# Does the saturation density $\sqrt{J/K}/\sqrt{2}$ survive without the phantom nuclei of the Avrami approximation?

## Question

I am modelling the loss of selectivity in SiGe epitaxy, with nuclei appearing on a nitride mask. They form at a rate $J$ = 10⁷ cm⁻² s⁻¹ per unit of free area. A nucleus of age $t$ suppresses further nucleation within a radius $\sqrt{Kt}$ of itself, and I use an assumed model value $K$ = 10⁻¹⁰ cm²/s. The Avrami approximation then gives the final density

$$N_A=\frac{1}{\sqrt{2}}\sqrt{\frac{J}{K}} .$$

Its derivation lets nuclei form everywhere, including inside the denuded zones, where by my own rule none can form. Where does this assumption enter, what is the first correction if I drop it, and how large is that correction for my numbers?

## Answer

The fictitious nuclei matter because a zone growing as $\sqrt t$ can outgrow the zone in which it was born. The Avrami approximation therefore removes too much free area and gives too few nuclei. The first correction multiplies $N_A$ by $1+1/64$, and the complete correction lies between 0.997 % and 4.63 %, whatever the values of $J$ and $K$.

### Where the assumption enters

Take the mask as an infinite uniform plane, empty at $t=0$, with constant $J$ and $K$. Nuclei are points that neither move nor vanish, and the zone of each grows by the same law whether or not it overlaps others. These premises stay in force throughout.

Scatter nucleation *attempts* over the plane and over time as a Poisson process of rate $J$ per unit area. An attempt becomes a *nucleus* if it lies outside the zones of all earlier nuclei. Otherwise it is a *phantom*, which suppresses nothing. If $\theta(t)$ is the probability that a given point is free at time $t$, the final density of nuclei is

$$N_s=J\int_0^\infty\theta(t)\,dt. \tag{1}$$

Say that an event $j$ at $(\mathbf r_j,t_j)$ *covers* a later event $i$ if $|\mathbf r_i-\mathbf r_j|^2<K(t_i-t_j)$, whether or not $j$ is a nucleus. The events at positive times that cover $i$ fill a paraboloid $C_i$ in space and time. For a test point, labelled 0, at the origin at time $t$, the mean number of attempts in $C_0$ is

$$S=J\int_0^t\pi K(t-t')\,dt'=\frac{t^2}{t_*^2},\qquad t_*=\sqrt{\frac{2}{\pi JK}}. \tag{2}$$

The test point is free when $C_0$ holds **no nucleus**. The Avrami step replaces this by the condition that $C_0$ holds **no attempt**, which has the Poisson probability $e^{-S}$. With that replacement, (1) gives your formula:

$$N_A=J\int_0^\infty e^{-t^2/t_*^2}\,dt=\frac{\sqrt\pi}{2}\,Jt_*=\frac{1}{\sqrt{2}}\sqrt{\frac{J}{K}}. \tag{3}$$

The two conditions differ by the cases in which $C_0$ holds attempts and all of them are phantoms. If $D(t)$ is the probability of those cases, then

$$\theta=e^{-S}+D,\qquad D\ge0. \tag{4}$$

The assumption is thus $D=0$, and dropping it cannot lower the density.

### Why it fails for parabolic zones

Suppose that $C_0$ holds nothing but phantoms, and call the earliest of them 1. It was blocked by an earlier nucleus 2. Since $C_0$ holds no nucleus, 2 lies outside $C_0$. Every case that contributes to $D$ therefore contains an *open chain*: 2 covers 1, and 1 covers 0, but 2 does not cover 0.

Write $a=t-t_1$ and $b=t_1-t_2$ for the two delays, and let $R$ be the zone radius as a function of age. By the triangle inequality, the distance between the two ends of a chain is less than $R(a)+R(b)$. Open chains are then impossible if

$$R(a)+R(b)\le R(a+b). \tag{5}$$

A radius proportional to age satisfies (5), so for such zones $D=0$ and the phantoms do no harm. The law $R=\sqrt{Kt}$ violates (5) for all positive $a$ and $b$, because $(\sqrt a+\sqrt b)^2=a+b+2\sqrt{ab}$.

In particular, consider a phantom born at a distance $d$ from a nucleus of age $b$, with $0<d<\sqrt{Kb}$. Its fictitious zone protrudes from the real one once $d+\sqrt{Ka}>\sqrt{K(a+b)}$, that is, for

$$a>\frac{(Kb-d^2)^2}{4Kd^2}.$$

The Avrami step counts the protruding area as denuded even where no nucleus covers it.

### Counting the open chains

The mean number of pairs of attempts that form an open chain with the test point is

$$M(t)=J^2\iint_{a+b<t}U(a,b)\,da\,db, \tag{6}$$

where $U$ is the four-dimensional volume of the positions $\mathbf r_1,\mathbf r_2$ that make the chain open at given positive delays.

Put $R_1=\sqrt{Ka}$, $R_2=\sqrt{Kb}$ and $\rho=|\mathbf r_2|$. Attempt 2 misses the test point when $\rho>\rho_0$, where $\rho_0^2=K(a+b)=R_1^2+R_2^2$. Attempt 1 must lie both within $R_1$ of the origin and within $R_2$ of attempt 2. These two discs intersect in a lens of area $L(\rho)$, which vanishes at $\rho=R_1+R_2$. Integration by parts, with both boundary terms zero, gives

$$U=\int_{\rho_0}^{R_1+R_2}2\pi\rho\,L\,d\rho=\pi\int_{\rho_0}^{R_1+R_2}(\rho^2-\rho_0^2)\left(-\frac{dL}{d\rho}\right)d\rho .$$

Pulling the discs apart by $d\rho$ removes from the lens an area equal to $d\rho$ times their common chord. Introduce an angle $\psi$ by

$$\rho^2=R_1^2+R_2^2+2R_1R_2\cos\psi ,$$

so that $\psi=\pi/2$ at $\rho_0$ and $\psi=0$ where the discs touch. The triangle formed by the two centres and one corner of the lens has area $\tfrac12R_1R_2\sin\psi$. Its height over the base $\rho$ is half the chord, so $-dL/d\rho=2R_1R_2\sin\psi/\rho$. With $\rho\,d\rho=-R_1R_2\sin\psi\,d\psi$,

$$U=4\pi R_1^3R_2^3\int_0^{\pi/2}\frac{\cos\psi\,\sin^2\psi}{R_1^2+R_2^2+2R_1R_2\cos\psi}\,d\psi .$$

Now set $s=a+b$, $x=a/s$ and $m=2\sqrt{x(1-x)}$. The total delay factors out:

$$U=\pi K^2s^2g(x),\qquad g(x)=\frac{m^3}{2}\int_0^{\pi/2}\frac{\cos\psi\,\sin^2\psi}{1+m\cos\psi}\,d\psi. \tag{7}$$

Polynomial division in $\cos\psi$ leaves elementary terms and the integral

$$\int_0^{\pi/2}\frac{d\psi}{1+m\cos\psi}=\frac{\arccos m}{\sqrt{1-m^2}} .$$

Since $\sqrt{1-m^2}=|1-2x|$, the result is

$$g(x)=\frac12\left[m+\frac{\pi m^2}{4}-\frac\pi2+(1-2x)\arcsin(1-2x)\right]. \tag{8}$$

Over $0<x<1$ the four terms in the bracket integrate to $\pi/4$, $\pi/6$, $-\pi/2$ and $\pi/8$, so $\int_0^1g\,dx=\pi/48$. With $da\,db=s\,ds\,dx$, equation (6) becomes

$$M=\pi J^2K^2\,\frac{t^4}{4}\,\frac{\pi}{48}=\frac{S^2}{48}. \tag{9}$$

To count all chains, open or not, replace $U$ by the product of the disc areas, $\pi^2K^2ab$. That gives $S^2/6$, so one chain in eight is open.

### The first correction

An open chain of two attempts, with no others nearby, leaves the test point free although $C_0$ is occupied. Any third attempt that changes this outcome, for example by blocking 2, brings another factor of $J$. Hence $D=S^2/48+O(S^3)$, which the bounds in the next section confirm. Factoring out the Avrami exponential in (4) gives

$$\theta=e^{-S}\left[1+\frac{S^2}{48}+O(S^3)\right]. \tag{10}$$

Define the relative correction $\delta$ by $N_s=N_A(1+\delta)$, and let $\tau=t/t_*$. By the first correction I mean the contribution of the $S^2$ term in this bracket to (1):

$$\delta_1=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\tau^4}{48}\,e^{-\tau^2}d\tau=\frac1{48}\cdot\frac34=\frac1{64}.$$

To this order,

$$\boxed{N_s\approx\frac{1}{\sqrt{2}}\sqrt{\frac{J}{K}}\left(1+\frac1{64}\right)} \tag{11}$$

The absence of $J$ and $K$ from $\delta_1$ carries over to the complete correction. Measure time in units of $t_*$ and length in units of $\sqrt{Kt_*}$. The zone radius becomes the square root of the age, and the attempt rate becomes $JKt_*^2=2/\pi$. No parameter remains, so $\delta$ is a pure number, and $N_s\propto\sqrt{J/K}$ holds without the Avrami step.

It also follows that no choice of $J$ or $K$ can suppress the higher terms of (10). The integrand of $\delta_1$ peaks at $S$ = 2, so the expansion at small $S$ does not by itself fix the size of $\delta$. For that we need bounds on $D$ that hold at all times.

### Bounds on the complete correction

**Upper bound.** In every case that contributes to $D$, the earliest attempt 1 in $C_0$ has two properties: the part of $C_0$ before $t_1$ is empty, and at least one attempt lies in $C_1$ outside $C_0$. These regions are disjoint, so the two conditions are independent. The first has probability $\exp[-(t^2-a^2)/t_*^2]$. The probability of the second is at most the mean number of attempts in its region. Integrating over the place and time of 1 shows that $D$ is at most the integral (6) with this exponential inserted as a weight.

**Lower bound.** Count the configurations in which $C_0$ holds no attempt besides 1, the earliest attempt in $C_1$, labelled 2, lies outside $C_0$, and $C_2$ is empty. Then 2 is a nucleus, 1 is a phantom, and the test point is free. No configuration contains two such pairs, so their probabilities add.

Each pair requires three regions to be clear of further attempts: $C_0$, the part of $C_1$ before $t_2$, and $C_2$. Their mean numbers of attempts are $t^2/t_*^2$, $(2t_1t_2-t_2^2)/t_*^2$ and $t_2^2/t_*^2$. The mean number in their union is at most the sum of these. Therefore $D$ is at least the integral (6) with the weight $\exp[-(t^2+2t_1t_2)/t_*^2]$.

**Evaluation.** Put $y=s/t$, so that $a=xyt$, $t_1=(1-xy)t$ and $t_2=(1-y)t$. Both weights take the form $e^{-qS}$, with

$$q_{\rm up}=1-x^2y^2,\qquad q_{\rm lo}=1+2(1-y)(1-xy).$$

Since $J^2U\,da\,db=(4/\pi)S^2y^3g(x)\,dx\,dy$, the bounds on $D$ are the two values of

$$D[q]=\frac4\pi S^2\int_0^1dx\,g(x)\int_0^1dy\,y^3e^{-qS}. \tag{12}$$

Both functions $q$ lie between 0 and 3. Both bounds therefore equal $S^2/48+O(S^3)$, which proves (10).

The time integral in (1) can now be done first, using

$$\frac{2}{\sqrt\pi}\int_0^\infty\tau^4e^{-q\tau^2}d\tau=\frac34\,q^{-5/2}.$$

The bounds on $\delta$ are then the two values of

$$\delta[q]=\frac3\pi\int_0^1dx\,g(x)\int_0^1dy\,\frac{y^3}{q^{5/2}}. \tag{13}$$

Setting $q=1$ recovers $1/64$. Because $q_{\rm up}\le1\le q_{\rm lo}$, the first correction lies between the bounds.

For the upper bound, the inner integral is

$$\int_0^1\frac{y^3\,dy}{(1-x^2y^2)^{5/2}}=\frac{1+2z}{3z^3(1+z)^2},\qquad z=\sqrt{1-x^2}.$$

It diverges as $(1-x)^{-3/2}$ when $x\to1$, but the factor $m^3$ in (7) cancels this divergence, so the bound is finite. Numerical quadrature of (13) gives $\delta[q_{\rm lo}]$ = 0.00997 and $\delta[q_{\rm up}]$ = 0.0463.

Which open chains supply the correction, and which leave the gap between its bounds? The plot shows (13) before the integration over $x=a/(a+b)$, so the areas under the three curves are $\delta[q_{\rm lo}]$, $\delta_1$ and $\delta[q_{\rm up}]$ for any $J$ and $K$. The first correction comes mainly from chains with comparable delays, whereas most of the gap arises at $x>1/2$, where the phantom is born soon after the attempt that covers it and the upper curve stays high while the other two fall to zero.

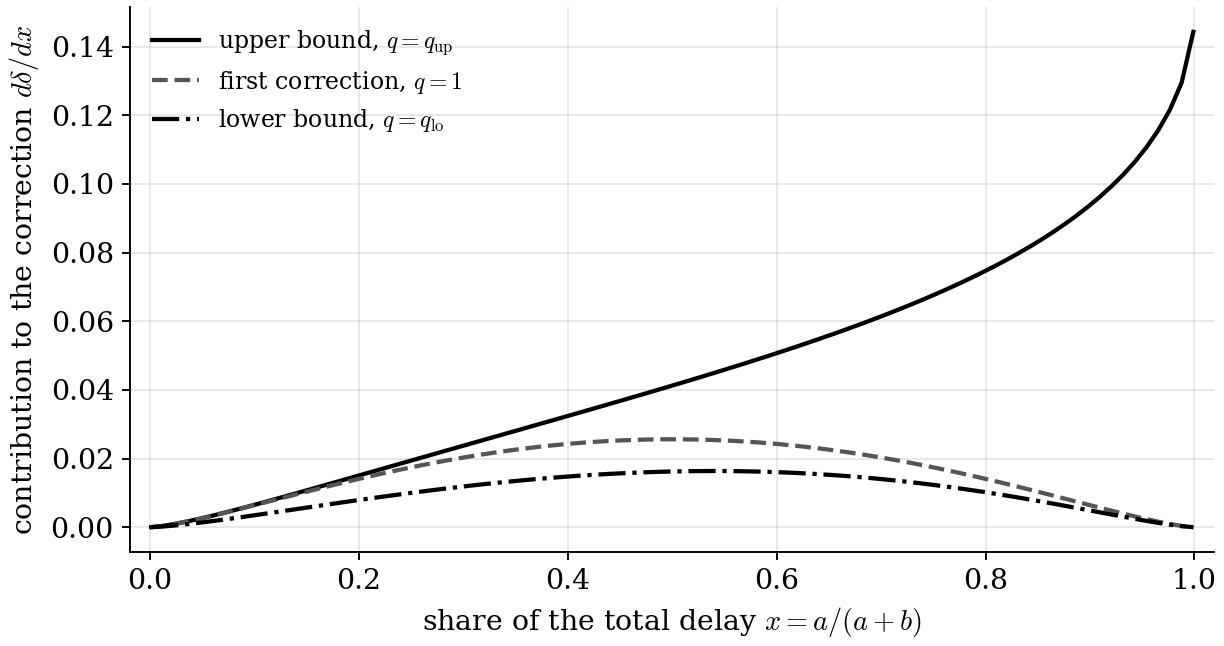

### The size on your mask

With $J$ = 10⁷ cm⁻² s⁻¹ and the assumed $K$ = 10⁻¹⁰ cm²/s, the time scale is $t_*$ = 25.2 s. A zone of that age has a radius of 502 nm. The final densities are:

| Treatment | $\delta$ (%) | $N_s$ (cm⁻²) | $N_s-N_A$ (cm⁻²) |
|---|---|---|---|
| Avrami, equation (3) | 0 | 2.236 × 10⁸ | 0 |
| Lower bound | 0.997 | 2.258 × 10⁸ | 2.23 × 10⁶ |
| First correction, equation (11) | 1.56 | 2.271 × 10⁸ | 3.49 × 10⁶ |
| Upper bound | 4.63 | 2.340 × 10⁸ | 1.03 × 10⁷ |

The absolute densities rest on the assumed $K$ and belong to the model. The percentages hold for any constant $J$ and $K$ under the stated premises.

If you instead extract $K$ from a counted final density and a known $J$, the relation to use is $K=\frac{J}{2}\left(\frac{1+\delta}{N_s}\right)^2$. The first correction raises the Avrami estimate of $K$ by 3.15 %, and the complete correction raises it by between 2.00 % and 9.47 %.